\section{Finding an index error from an immersion wavefront}

\subsection{The problem}

A projection lens focuses light of wavelength 193 nm through a fluid layer of thickness $d=3$ mm. The fluid is a model of water with an assumed refractive index $n=1.44$ at the design wavelength. The laser is then detuned by $\delta\lambda=+0.1$ pm, which changes the index uniformly by an unknown $\delta n$. A sensor in the image plane records $W$, the optical path at the detuned wavelength minus that at the design wavelength, across the pupil. Between the two recordings the sensor plane has drifted along the axis by an unknown distance $\zeta$, counted positive away from the lens.

The readings below were made for this exercise and are rounded to 0.001 nm. The pupil coordinate is $s=n\sin\theta$, with $\theta$ the ray angle in the fluid, and $c=\cos\theta=\sqrt{1-s^2/n^2}$.

\begin{center}
\begin{tabular}{cccc}
Reading & $s$ & $c$ & $W$ (nm) \\ \hline
1 & 0 & 1.0000 & $1.233$ \\
2 & 1.00 & 0.7195 & $0.375$ \\
3 & 1.35 & 0.3480 & $-1.362$ \\
4 & 1.20 & 0.5528 & $-0.246$
\end{tabular}
\end{center}

The assumed standard uncertainties are $\sigma_W=0.005$ nm for each reading, rounding included, $\sigma_n=0.0005$ for the index, $\sigma_d=0.01$ mm for the gap and $\sigma_\lambda=0.002$ pm for the detuning. All these errors are taken as independent.

Find the index error $\delta n$, the dispersion $D=\delta n/\delta\lambda$, the drift $\zeta$, and the refocus that removes the quadratic part of the wavefront. Give each with its uncertainty. Readings 1 to 3 determine the unknowns, and reading 4 is kept back as a check.

\subsection{What the layer does to the wavefront}

The premises are a flat last lens surface parallel to the image plane, an image point on the axis, and a lens whose own contribution to the path is the same function of $s$ at both wavelengths. Refraction at the flat surface conserves $s$. For the plane wave with coordinate $s$, the phase gained across the layer, divided by the vacuum wavenumber, is
\begin{equation}
\Phi(s)=d\sqrt{n^2-s^2}. \label{eq:path}
\end{equation}
At the design wavelength the lens compensates the $s$ dependence of $\Phi$, so the wavefront change comes from the changes of $n$ and $d$ alone. The two derivatives at fixed $s$ are
\begin{equation}
\frac{\partial\Phi}{\partial n}=\frac{nd}{\sqrt{n^2-s^2}}=\frac{d}{c},
\qquad
\frac{\partial\Phi}{\partial d}=\sqrt{n^2-s^2}=nc .
\end{equation}
To first order in $\delta n$ and $\zeta$, the recorded change is therefore
\begin{equation}
W=P+\frac{A}{c}+Bc,\qquad A=d\,\delta n,\qquad B=n\zeta . \label{eq:model}
\end{equation}
The constant $P$ is a path common to the whole pupil. It is left free, because it does not affect the shape of the wavefront.

\subsection{Defocus and spherical aberration}

Expanding both functions in \eqref{eq:model} gives
\begin{equation}
\frac1c=1+\frac{s^2}{2n^2}+\frac{3s^4}{8n^4}+\dots,
\qquad
c=1-\frac{s^2}{2n^2}-\frac{s^4}{8n^4}-\dots \label{eq:series}
\end{equation}
The quadratic term of $W$ is $(A-B)s^2/(2n^2)$. It vanishes when $B=A$, that is, when the image plane sits at
\begin{equation}
\zeta_0=\frac{A}{n}=\frac{d\,\delta n}{n}. \label{eq:refocus}
\end{equation}
A higher index moves the focus away from the lens. At $\zeta_0$ the wavefront, without its constant part, is
\begin{equation}
W_{\rm sph}=A\left(\frac1c+c-2\right)=A\,\frac{(1-c)^2}{c}
=\frac{d\,\delta n\,s^4}{4n^4}+O(s^6). \label{eq:sph}
\end{equation}
This remainder is the spherical aberration, and no choice of $\zeta$ and $P$ removes it over the whole pupil. Since $s^4/n^4=(1-c^2)^2$, the full remainder exceeds its quartic term by the factor
\begin{equation}
\frac{(1-c)^2/c}{(1-c^2)^2/4}=\frac{4}{c\,(1+c)^2}. \label{eq:factor}
\end{equation}
At $s=1.35$ the factor is 6.33. The inversion below therefore uses $1/c$ and $c$ themselves and not their series.

Spherical aberration in units of the amplitude, $W_{\rm sph}/A$, is plotted against the pupil coordinate $s$ for $n=1.44$, once in the full form of \eqref{eq:sph} and once by its quartic term alone. The two curves run together near the pupil centre and separate towards the edge, where at $s=1.35$ the full form reaches 1.22 and the quartic term only 0.193.

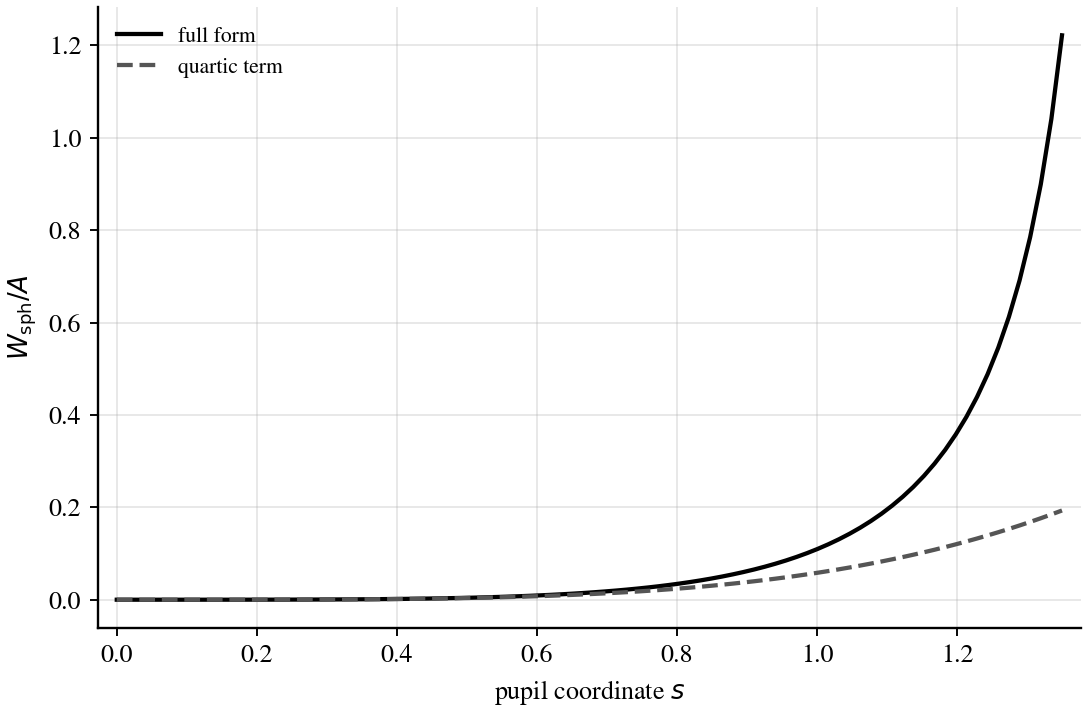

\subsection{Inverting three readings}

Multiplying \eqref{eq:model} by $c$ turns it into a polynomial:
\begin{equation}
cW=A+Pc+Bc^2 . \label{eq:parabola}
\end{equation}
Three readings fix this parabola. Its intercept at $c=0$ is $A$, and its leading coefficient is $B$. Lagrange interpolation through the points $(c_i,\,c_iW_i)$ gives
\begin{equation}
A=\sum_{i=1}^{3}a_iW_i,\quad a_i=\frac{c_1c_2c_3}{p_i},
\qquad
B=\sum_{i=1}^{3}b_iW_i,\quad b_i=\frac{c_i}{p_i}, \label{eq:estimators}
\end{equation}
with $p_i=\prod_{j\ne i}(c_i-c_j)$. The weights for $A$ are $a_1=1.37$, $a_2=-2.40$ and $a_3=1.03$. They satisfy $\sum a_i=0$ and $\sum a_ic_i=0$, so neither a common path nor a drift of the sensor plane enters $A$.

The readings give
\begin{equation}
A=-0.620\ \mathrm{nm},\qquad B=2.197\ \mathrm{nm}.
\end{equation}
The index error is $\delta n=A/d=-0.207$ nm of path per mm of fluid. The negative sign means that the index falls as the wavelength rises. The dispersion and the drift are
\begin{equation}
D=\frac{A}{d\,\delta\lambda}=-2.07\ \mu\mathrm{m}^{-1},
\qquad
\zeta=\frac{B}{n}=1.53\ \mathrm{nm}.
\end{equation}

\subsection{Checking with the fourth reading}

The parabola \eqref{eq:parabola}, evaluated at $c_4$ and divided by $c_4$, predicts
\begin{equation}
W_4^{\rm pred}=\sum_{i=1}^{3}g_iW_i,\qquad
g_i=\frac{c_i}{c_4\,p_i}\prod_{j\ne i}(c_4-c_j).
\end{equation}
The product runs over the other two of the readings 1 to 3. The prediction is $-0.2516$ nm, and the difference $r=W_4-W_4^{\rm pred}$ is $0.0056$ nm. Both the fourth reading and the prediction carry errors, so
\begin{equation}
\sigma_r=\sigma_W\sqrt{1+\sum_i g_i^2}=0.0078\ \mathrm{nm}.
\end{equation}
The difference is smaller than its standard uncertainty, so the fourth reading is consistent with the model.

\subsection{How errors in the readings carry through}

The estimators are linear in the readings. Independent errors of equal size give
\begin{equation}
\sigma_A=\sigma_W\sqrt{\sum_i a_i^2}=0.015\ \mathrm{nm},
\qquad
\sigma_\zeta=\frac{\sigma_W}{n}\sqrt{\sum_i b_i^2}=0.03\ \mathrm{nm}.
\end{equation}

The refocus needs more care. The plane already sits at $\zeta$, so by \eqref{eq:refocus} it has to move by
\begin{equation}
\Delta=\zeta_0-\zeta=\frac{A-B}{n}=-1.96\ \mathrm{nm},
\end{equation}
which is a move towards the lens. $A$ and $B$ come from the same readings, so their errors are correlated. The weights have to be subtracted before they are squared:
\begin{equation}
\sigma_\Delta=\frac{\sigma_W}{n}\sqrt{\sum_i(a_i-b_i)^2}=0.021\ \mathrm{nm}.
\end{equation}
Adding $\sigma_A$ and $\sigma_B=n\sigma_\zeta$ in quadrature and dividing by $n$ would give 0.033 nm, which is too large. The values of $\sigma_\zeta$ and $\sigma_\Delta$ cover the reading errors alone.

\subsection{How an error in the index carries through}

The index enters $A$ through $c_2$ and $c_3$. Suppose the analysis uses $n(1+\eta)$ where the true index is $n$. From $c^2=1-s^2/n^2$, the cosine used is, to first order in $\eta$,
\begin{equation}
c'=c+\eta\,\frac{1-c^2}{c}.
\end{equation}
Writing the true wavefront in terms of $c'$ gives
\begin{equation}
W=P+\frac{A}{c'}+Bc'+\eta\left[A\left(\frac1{c'^3}-\frac1{c'}\right)-B\left(\frac1{c'}-c'\right)\right].
\end{equation}
The estimator for $A$ returns 1 for the function $1/c'$ and 0 for $c'$. For $1/c'^3$ it returns
\begin{equation}
H=\sum_{i\le j}\frac{1}{c_ic_j},
\end{equation}
where $i$ and $j$ run from 1 to 3. Replacing $c'_i$ by $c_i$ in $H$ changes the result at second order in $\eta$. The inferred amplitude is thus shifted by
\begin{equation}
\delta A=\eta\,\bigl[A(H-1)-B\bigr]. \label{eq:indexerr}
\end{equation}
With $H=19.4$, the relative error of $A$ is 22.0 times the relative error of the index. Because $c$ depends on $s/n$, a common relative scale error $\kappa$ of the pupil coordinates acts on $A$ as $\eta=-\kappa$ does.

\subsection{Error budget for the dispersion}

Since $D=A/(d\,\delta\lambda)$, the independent relative contributions add in quadrature:
\begin{equation}
\left(\frac{\sigma_D}{D}\right)^2=
\left(\frac{\sigma_A}{A}\right)^2+
\left(\frac{\sigma_n}{n}\,\frac{A(H-1)-B}{A}\right)^2+
\left(\frac{\sigma_d}{d}\right)^2+
\left(\frac{\sigma_\lambda}{\delta\lambda}\right)^2 .
\end{equation}

\begin{center}
\begin{tabular}{lc}
Source & Contribution to $\sigma_D/|D|$ (\%) \\ \hline
Wavefront readings & 2.4 \\
Fluid index & 0.76 \\
Gap thickness & 0.33 \\
Laser detuning & 2.0 \\ \hline
Total & 3.2
\end{tabular}
\end{center}

The readings contribute most. Suppose $N$ repeats are shared out as $N_1+N_2+N_3=N$. The variance of $A$ is then $\sigma_W^2\sum a_i^2/N_i$, and the Cauchy--Schwarz inequality gives
\begin{equation}
\sum_i\frac{a_i^2}{N_i}\ \ge\ \frac{\bigl(\sum_i|a_i|\bigr)^2}{N},
\end{equation}
with equality for $N_i\propto|a_i|$. Here $a_1$ and $a_3$ are positive, $a_2$ is negative and the three sum to zero, so $|a_2|=a_1+a_3$. Half of all repeats therefore belong to the middle reading. Compared with equal sharing, this multiplies the variance of $A$ by 0.883.

\subsection{A trap: fitting the truncated series}

Suppose the same three readings are fitted with $W=k_0+k_2s^2+k_4s^4$. By \eqref{eq:series}, the coefficients would be read as
\begin{equation}
k_2=\frac{A-B}{2n^2},\qquad k_4=\frac{3A-B}{8n^4},
\qquad\text{so}\qquad A=4n^4k_4-n^2k_2 .
\end{equation}
This yields $A=-11.5$ nm, which is 18.5 times the value from \eqref{eq:estimators}. The fit passes through all three points, so its residuals give no warning. The higher powers of $s$, which the truncated form lacks, have been absorbed into $k_2$ and $k_4$.

\subsection{Answer}

For the model fluid and the assumed uncertainties,
\begin{equation}
D=(-2.07\pm0.07)\ \mu\mathrm{m}^{-1},
\qquad
\delta n=D\,\delta\lambda .
\end{equation}
The relative uncertainty of $\delta n=A/d$ is 2.5\,\%, because the detuning does not enter it. The drift is $\zeta=1.53\pm0.03$ nm, and the required refocus is $\Delta=-1.96\pm0.02$ nm. After the refocus, the spherical aberration at $s=1.35$, relative to the pupil centre, is $-0.76$ nm by the full form in \eqref{eq:sph}. The quartic term alone gives $-0.12$ nm.